# Why wider data sets cannot split $p$ from $R$ in self-similar lines

**Student:** A line has two scattering parameters, the wall specularity $p$ and the grain-boundary reflection coefficient $R$. Ten widths give ten equations. Two unknowns should follow easily.

**Lecturer:** They follow if the equations respond to $p$ and $R$ in different ways. So we derive the equation first. These are the premises.

1. The metal core has width $w$, height $h$ and a rectangular cross-section. Its resistivity $\rho$ is resistance times $wh$ divided by length. The uniform field $E$ points along the line, the $x$ axis.
2. The carriers are degenerate electrons of charge $-e$, density $n_e$ and mass $m$ on a spherical Fermi surface with speed $v_F$. Without walls and grain boundaries they have a relaxation time $\tau$, a mean free path $\lambda=v_F\tau$ and a resistivity $\rho_0=1/\sigma_0$.
3. Each wall is flat. It reflects a fraction $p$ specularly and the rest diffusely, without memory of the drift. The value of $p$ is the same for all angles and all four walls.
4. Grain boundaries obey the Mayadas–Shatzkes law for planes normal to the current with mean spacing $D$. If $\mu$ is the cosine between velocity and $x$ axis, the free path becomes
$$\ell(\mu)=\frac{\lambda}{1+\alpha/|\mu|},\qquad \alpha=\frac{\lambda}{D}\,\frac{R}{1-R},\qquad 0\le R<1 .$$
5. The lines are self-similar: $h=aw$ and $D=gw$. The numbers $a$, $g$, $p$ and $R$ are the same at all widths and temperatures considered.

We keep terms of first order in $\lambda/w$. "Second order" means bounded by a constant times $(\lambda/w)^2$ as $\lambda/w\to0$ at fixed $a,g,p,R$.

## The loss at the walls

**Student:** Walls first, then. How does the distribution know about them?

**Lecturer:** Write the distribution as $f=f_0-(\partial f_0/\partial\varepsilon)\,\psi$. For a unit vector $\mathbf u$ along the velocity, the linearised Boltzmann equation is
$$\mathbf u\cdot\nabla\psi+\frac{\psi}{\ell}=-eE\mu .$$
Without walls its solution is $\psi_\infty=-eE\mu\,\ell$. With walls, set $\psi=\psi_\infty(1-\delta)$. Then $\mathbf u\cdot\nabla\delta=-\delta/\ell$, so the deficit $\delta$ decays exponentially along the path.

At a wall, $\psi_{\rm out}=p\,\psi_{\rm in}$. Specular reflection leaves $\mu$ unchanged because the walls are parallel to $x$, so $\psi_\infty$ is the same before and after. Hence $\delta_{\rm out}=(1-p)+p\,\delta_{\rm in}$. Applying this to one earlier wall hit after another gives
$$\delta=(1-p)\sum_{j\ge0}p^{\,j}e^{-s_j/\ell},$$
where $s_0<s_1<\dots$ are the distances back along the mirrored path to the successive hits.

The current density is proportional to $\int\mu\,\psi\,d\Omega$, and $\int\mu^2d\Omega=4\pi/3$. With $\langle\cdot\rangle$ for the average over the cross-section,
$$\frac{\sigma}{\sigma_0}=\frac{3}{4\pi}\int\mu^2\,\frac{\ell}{\lambda}\,\bigl(1-\langle\delta\rangle\bigr)\,d\Omega .$$

**Student:** That sum over hits looks hopeless in a rectangle.

**Lecturer:** To first order each wall acts alone. Take one wall and let $\nu>0$ be the velocity component of $\mathbf u$ along its inward normal. At depth $z$ the path back to the wall is $z/\nu$, and
$$\int_0^\infty e^{-z/(\ell\nu)}dz=\ell\nu .$$
Set $\ell=\lambda$ here for the moment. The wall then removes current equal to that of a layer of thickness
$$t=(1-p)\,\lambda\,\frac{3}{4\pi}\int_{\nu>0}\mu^2\nu\,d\Omega .$$
With the polar axis along the normal, $\nu=\cos\theta$ and $\mu=\sin\theta\cos\varphi$. The integral is
$$\int_0^{\pi/2}\sin^3\theta\cos\theta\,d\theta\int_0^{2\pi}\cos^2\varphi\,d\varphi=\frac14\cdot\pi ,$$
so $t=\tfrac{3}{16}(1-p)\lambda$. The perimeter is $2(w+h)$, and the lost fraction of the current is
$$\frac{2(w+h)\,t}{wh}=\frac38(1-p)\,\lambda\left(\frac1w+\frac1h\right).$$

**Student:** You count the corners twice. An electron there can have touched two walls.

**Lecturer:** Let us bound that error. For a given velocity, one wall of each parallel pair lies behind the electron, at distances $y$ and $z$. The nearer hit along the path has the weight $1-p$ in the true sum and in my sum. The first hit on the other wall carries extra powers of $p$ in the true sum. The difference is at most $e^{-\max(y,z)/\lambda}$, because $\ell\le\lambda$ and a path to a wall is no shorter than the distance to it. Over the cross-section this gives at most
$$\int_0^\infty\!\!\int_0^\infty e^{-\max(y,z)/\lambda}\,dy\,dz=2\lambda^2 .$$
Divided by $wh=aw^2$, that is second order.

All remaining hits follow a full crossing of $w$ or $h$. Their weights add up to at most 1, so they contribute at most $e^{-\min(w,h)/\lambda}$. Extending the depth integral to infinity also costs an exponentially small amount. Both fall faster than any power of $\lambda/w$.

## The loss at the grain boundaries

**Student:** The grain-boundary rate contains $1/|\mu|$. It diverges for electrons moving across the line. How can you expand in $\alpha$?

**Lecturer:** Those electrons carry little current, because of the factor $\mu^2$. Without the wall term,
$$\frac{3}{4\pi}\int\mu^2\frac{\ell}{\lambda}\,d\Omega=3\int_0^1\frac{\mu^3}{\mu+\alpha}\,d\mu .$$
Polynomial division gives
$$\frac{\mu^3}{\mu+\alpha}=\mu^2-\alpha\mu+\alpha^2\frac{\mu}{\mu+\alpha}.$$
The last fraction lies between 0 and 1. The integral is therefore $1-\tfrac32\alpha$ plus a remainder between 0 and $3\alpha^2$. Since $\alpha=(\lambda/w)\,R/[g(1-R)]$, the remainder is second order.

**Student:** But the two mechanisms interfere. Grain boundaries shorten the free path, and the wall loss depends on the free path. You replaced $\ell$ by $\lambda$.

**Lecturer:** The wall term contains $\mu^2(\ell/\lambda)^2$, one factor from $\psi_\infty$ and one from the depth integral. From $\ell/\lambda=|\mu|/(|\mu|+\alpha)$ we get
$$0\le1-\left(\frac{\ell}{\lambda}\right)^2\le2\left(1-\frac{\ell}{\lambda}\right)\le\frac{2\alpha}{|\mu|}.$$
Multiplied by $\mu^2$, this bound is integrable. The replacement changes the wall term by at most a constant times $\alpha\lambda/w$, which is second order. The two losses therefore add:
$$\frac{\sigma}{\sigma_0}=1-\frac{\lambda}{w}\,S+\text{second order},$$
$$\boxed{S=\frac38(1-p)\left(1+\frac1a\right)+\frac32\,\frac{R}{g(1-R)}}$$
Taking the reciprocal changes the sign of the first-order term, and the linearised resistivity is
$$\rho(w,T)=\rho_0(T)+\frac{K S}{w},\qquad K=\rho_0\lambda .$$

## What the data determine

**Student:** Now I fit this to my ten widths.

**Lecturer:** You fit a straight line in $1/w$. It has an intercept $\rho_0$ and a slope $KS$. Two widths fix both:
$$S=\frac{\rho(w_1)-\rho(w_2)}{K\,(1/w_1-1/w_2)},\qquad \rho_0=\frac{w_1\rho(w_1)-w_2\rho(w_2)}{w_1-w_2}.$$
The value of $S$ requires an independently known $K$. Otherwise the slope gives the product $KS$. A third width lies on the same line and adds no equation for $p$ or $R$.

**Student:** A least-squares fit might still find a best pair.

**Lecturer:** Look at the sensitivities:
$$\frac{\partial\rho}{\partial p}=-\frac{3K}{8w}\left(1+\frac1a\right),\qquad
\frac{\partial\rho}{\partial R}=\frac{3K}{2gw(1-R)^2}.$$
Their ratio does not contain $w$. Two columns of the sensitivity matrix are proportional, so the matrix of the normal equations is singular. The statement also holds for finite changes: two pairs with equal $S$ predict the same $\rho$ at each width, so they leave the same sum of squares.

**Student:** Then I change the temperature. Cooling lengthens $\lambda$, so the size effect grows relative to $\rho_0$.

**Lecturer:** It grows relative to $\rho_0$, but look at the absolute increment. From $\sigma_0=n_ee^2\tau/m$ and $\lambda=v_F\tau$,
$$K=\rho_0\lambda=\frac{m v_F}{n_e e^2}.$$
The relaxation time cancels. If $n_e$, $m$ and $v_F$ do not change with temperature, $K$ is constant. A new temperature then shifts the intercept and leaves the slope unchanged.

**Student:** And if $K$ did vary?

**Lecturer:** With a known $K(T)$, the slope divided by $K(T)$ is again $S$. Premise 5 keeps $p$, $R$, $a$ and $g$ fixed, so it is the same $S$.

**Student:** So the data say nothing about $p$ and $R$ separately?

**Lecturer:** They confine the pair to a curve. Put $X=R/(1-R)$, so that $R=X/(1+X)$. Then
$$X=\frac{2g}{3}\left[S-\frac38(1-p)\left(1+\frac1a\right)\right],\qquad 0\le p\le1,\quad X\ge0 .$$
This is a straight segment in the plane of $p$ and $X$. For $S>0$ it has finite length, so the pair is undetermined. For $S=0$ both non-negative terms vanish, and the segment shrinks to the point $p=1$, $R=0$.

## What does separate them

**Student:** Then which experiment helps?

**Lecturer:** One that breaks the self-similarity. Take two families of lines, $(a_1,g_1)$ and $(a_2,g_2)$, with the same $p$, $R$ and known $K$. Their slopes give two linear equations for $1-p$ and $X$:
$$S_i=\frac38\left(1+\frac1{a_i}\right)(1-p)+\frac{3}{2g_i}X,\qquad i=1,2 .$$
The determinant of the coefficients is
$$\Delta=\frac{9}{16\,g_1g_2}\left[g_1\left(1+\frac1{a_1}\right)-g_2\left(1+\frac1{a_2}\right)\right].$$
The pair is determined when $\Delta\ne0$.

**Student:** So changing both $a$ and $g$ is the safest choice?

**Lecturer:** Not automatically. If both families have the same product $g(1+1/a)$, then $\Delta=0$ and the degeneracy returns. That product equals $D(1/w+1/h)$, the grain size times the sum of the inverse dimensions. Changing $g$ at fixed $a$ changes the product, and so does changing $a$ at fixed $g$.

## Numbers for $a=2$, $g=1$

**Student:** Show me with numbers that two quite different pairs really agree.

**Lecturer:** Take a model damascene metal line with $a=2$ and $g=1$. Assume $K=$ 700 Ω nm². Made-up readings at one temperature are 22.9 Ω nm at $w=$ 200 nm and 21.4 Ω nm at $w=$ 400 nm. The two-width formulas give
$$S=\frac{9}{16}(1-p)+\frac32\,\frac{R}{1-R}$$
the value 0.857, with an intercept $\rho_0=$ 19.9 Ω nm and $\lambda=K/\rho_0=$ 35.2 nm.

**Student:** Which values of $R$ are allowed?

**Lecturer:** Here $S$ exceeds $9/16$, so $X$ stays positive even at $p=0$. The whole range of $p$ is allowed. As $p$ runs from 0 to 1, $R$ runs from 0.164 to 0.364.

Now choose two candidates on this curve by assuming $p=$ 0.2 for A and $p=$ 0.8 for B. The curve gives $R=$ 0.213 for A and $R=$ 0.332 for B. For a warmer line assume an intercept of 30 Ω nm and the same $K$. For a second family take $a=2$, $g=2$, with $\rho_0$, $K$, $p$ and $R$ as in the first family at the first temperature. The linear law predicts these resistivities in Ω nm:

| Line | Candidate A | Candidate B |
|---|---|---|
| $g=1$, $w=$ 200 nm | 22.9 | 22.9 |
| $g=1$, $w=$ 400 nm | 21.4 | 21.4 |
| $g=1$, $w=$ 1000 nm | 20.5 | 20.5 |
| $g=1$, $w=$ 200 nm, warmer | 33 | 33 |
| $g=2$, $w=$ 200 nm | 22.2 | 21.6 |

**Student:** The extra width and the extra temperature are useless for telling A from B. The last row differs.

**Lecturer:** By 0.591 Ω nm. Candidate A has the smaller $R$, so it loses less resistivity when the grains grow relative to the width. In this model, the slope of the second family supplies the equation that the first family lacks, and the two slopes together return $p$ and $R$.

The pairs allowed by the slope of the first family are compared here with those allowed by the slope of the second family if A is true, with $a=2$ and $K=$ 700 Ω nm² for both. Candidates A and B both lie on the first curve, but the second curve crosses it only at A, where $p=$ 0.2 and $R=$ 0.213.

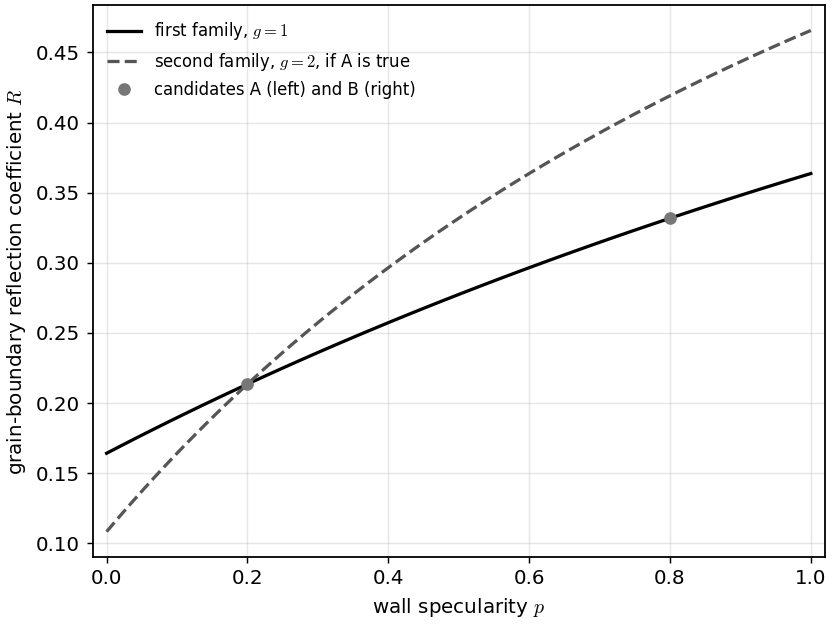

